# What moves the peak of the CF₂ profile?

**Lecturer:** Take CF₂ between two identical, wide parallel plates in a CHF₃ oxide etcher, at steady state and without gas flow across the gap. The model has a uniform volume source $G$, a volume loss frequency $K>0$ and a diffusion coefficient $D$. Each wall emits a CF₂ flux $S$ and captures arriving CF₂ with sticking probability $\beta$, where $0<\beta\le1$. The walls lie at $x=\pm a$.

All these parameters are assumed:

- gas temperature 350 K, gap $2a=$ 4 cm, $\beta=$ 0.2
- $D=$ 2000 cm² s⁻¹, $K=$ 500 s⁻¹
- $G=$ 10¹⁶ cm⁻³ s⁻¹, $S=$ 6 × 10¹⁶ cm⁻² s⁻¹

**The question:** starting from this reference each time, we (1) double $G$, (2) halve $S$, (3) double $\beta$, or (4) halve $D$, with the other parameters held. What happens to the sign and size of $\Delta=n(a)-n(0)$?

**Student:** The wall emits CF₂, so surely the density peaks there in every case.

**Lecturer:** The wall also captures CF₂. Let $J$ be the net flux into the wall and $v$ the mean thermal speed. I take the one-way fluxes as $nv/4+J/2$ towards the wall and $nv/4-J/2$ away from it. What leaves is what fails to stick plus what is emitted:

$$\frac{nv}{4}-\frac J2=(1-\beta)\left(\frac{nv}{4}+\frac J2\right)+S .$$

Solving for $J$ gives

$$J=h\,(n-n_s),\qquad h=\frac{v\beta}{2(2-\beta)},\qquad n_s=\frac{4S}{\beta v}.$$

So the wall feeds the gas if the density beside it is below $n_s$, and drains it if the density is above.

**Student:** And what does the volume want?

**Lecturer:** Its own balance is $n_0=G/K$. The equation $Dn''+G-Kn=0$, with symmetry about the centre and $-Dn'(a)=J$, gives

$$n(x)=n_0+\frac{h(n_s-n_0)\cosh(x\sqrt{K/D})}{h\cosh y+\sqrt{DK}\,\sinh y},\qquad y=a\sqrt{K/D}.$$

Subtracting the centre value from the wall value,

$$\Delta=F\,(n_s-n_0),\qquad F=\frac{\cosh y-1}{\cosh y+\kappa\,\dfrac{\sinh y}{y}},\qquad \kappa=\frac{Ka}{h}.$$

Since $F>0$ and the hyperbolic cosine rises with $|x|$, the density is highest at the walls exactly when $n_s>n_0$, that is, when

$$\boxed{S>\frac{\beta v}{4}\,\frac GK}$$

At equality the profile is uniform; below it, the peak is at the centre.

## Reasoning first

**Student:** Then I need $n_s/n_0$.

**Lecturer:** With a CF₂ mass of 50 amu, $v=\sqrt{8k_BT/(\pi m)}=$ 385 m s⁻¹, and $r=n_s/n_0=$ 1.56. The reference is wall-peaked.

**Student:** Doubling $G$ doubles $n_0$, which overtakes $n_s$. The peak moves to the centre. But the size needs the hyperbolic functions.

**Lecturer:** Not relative to the reference. $F$ contains neither $G$ nor $S$, so $\Delta$ is multiplied by $(r-2)/(r-1)$. Halving $S$ multiplies it by $(r/2-1)/(r-1)$: again centre-peaked, with half the depth.

**Student:** Doubling $\beta$ also halves $n_s$. So change 3 duplicates change 2.

**Lecturer:** In sign, yes. In size, no: $h$ rises by a factor 2.25. $F$ increases with $h$, while $F/h$ decreases. The depth therefore exceeds that of change 2, by a factor smaller than 2.25.

**Student:** At least slower diffusion must flip the profile. CF₂ made in the middle gets stuck there.

**Lecturer:** $D$ appears in neither $n_s$ nor $n_0$, so the sign stays. For the size, write

$$\frac1F=1+\frac1{\cosh y-1}+\frac{\kappa\coth(y/2)}{y}.$$

Both variable terms fall as $y$ grows, so $F$ rises when $D$ is halved.

**Student:** By how much? It could be tenfold.

**Lecturer:** Less than twofold. Expand the numerator of $F$, divided by $y^2$, and the denominator of $F$ in powers $y^{2k}$. The ratio of their coefficients is

$$\frac{1}{(2k+2)(2k+1+\kappa)},$$

which falls with $k$. For power series with positive denominator coefficients, the quotient $F/y^2$ then falls with $y$. Halving $D$ doubles $y^2$, so $F$ grows by a factor between 1 and 2.

## Then calculation

**Student:** Let me put the numbers into $\Delta=F(n_s-n_0)$.

| Change | $\Delta$ (cm⁻³) | $\Delta/\Delta_{\rm ref}$ | Peak |
|---|---:|---:|---|
| Reference | 2.90 × 10¹² | 1 | walls |
| $G$ doubled | −2.29 × 10¹² | −0.790 | centre |
| $S$ halved | −1.15 × 10¹² | −0.395 | centre |
| $\beta$ doubled | −1.34 × 10¹² | −0.463 | centre |
| $D$ halved | 4.67 × 10¹² | 1.61 | walls |

The depth for doubled $\beta$ is 1.17 times that for halved $S$, inside the predicted bounds. And halving $D$ strengthens the wall peak instead of removing it.

Compared with the reference profile, the one for halved $D$ rises more strongly towards the walls, while those for doubled $G$, halved $S$ and doubled $\beta$ fall towards them. Plotted is $n(x)-n(0)$ across the 4 cm gap, with one parameter changed at a time and the others held at their reference values. Each curve reaches its $\Delta$ at the walls.

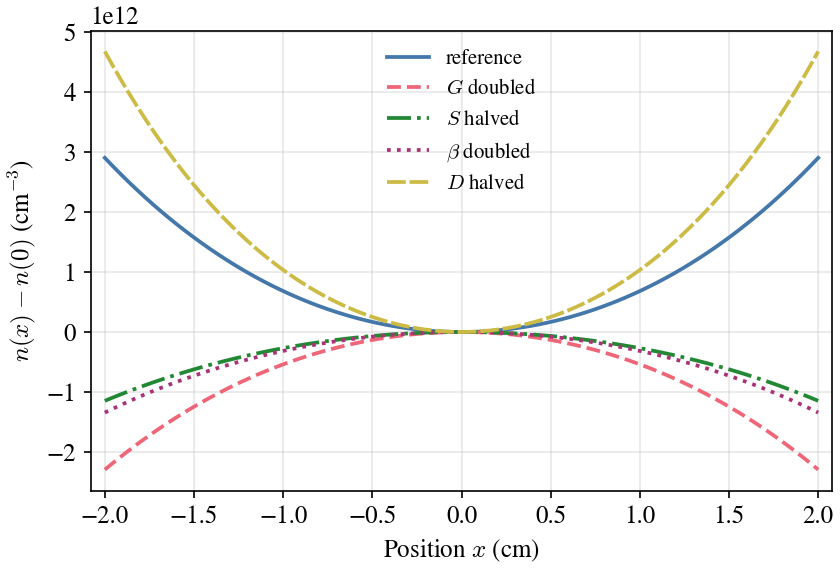

**Lecturer:** So $G$, $K$, $S$, $\beta$ and $v$ decide where the peak lies. Within this model, $D$ and the gap width change its height but cannot move it between wall and centre.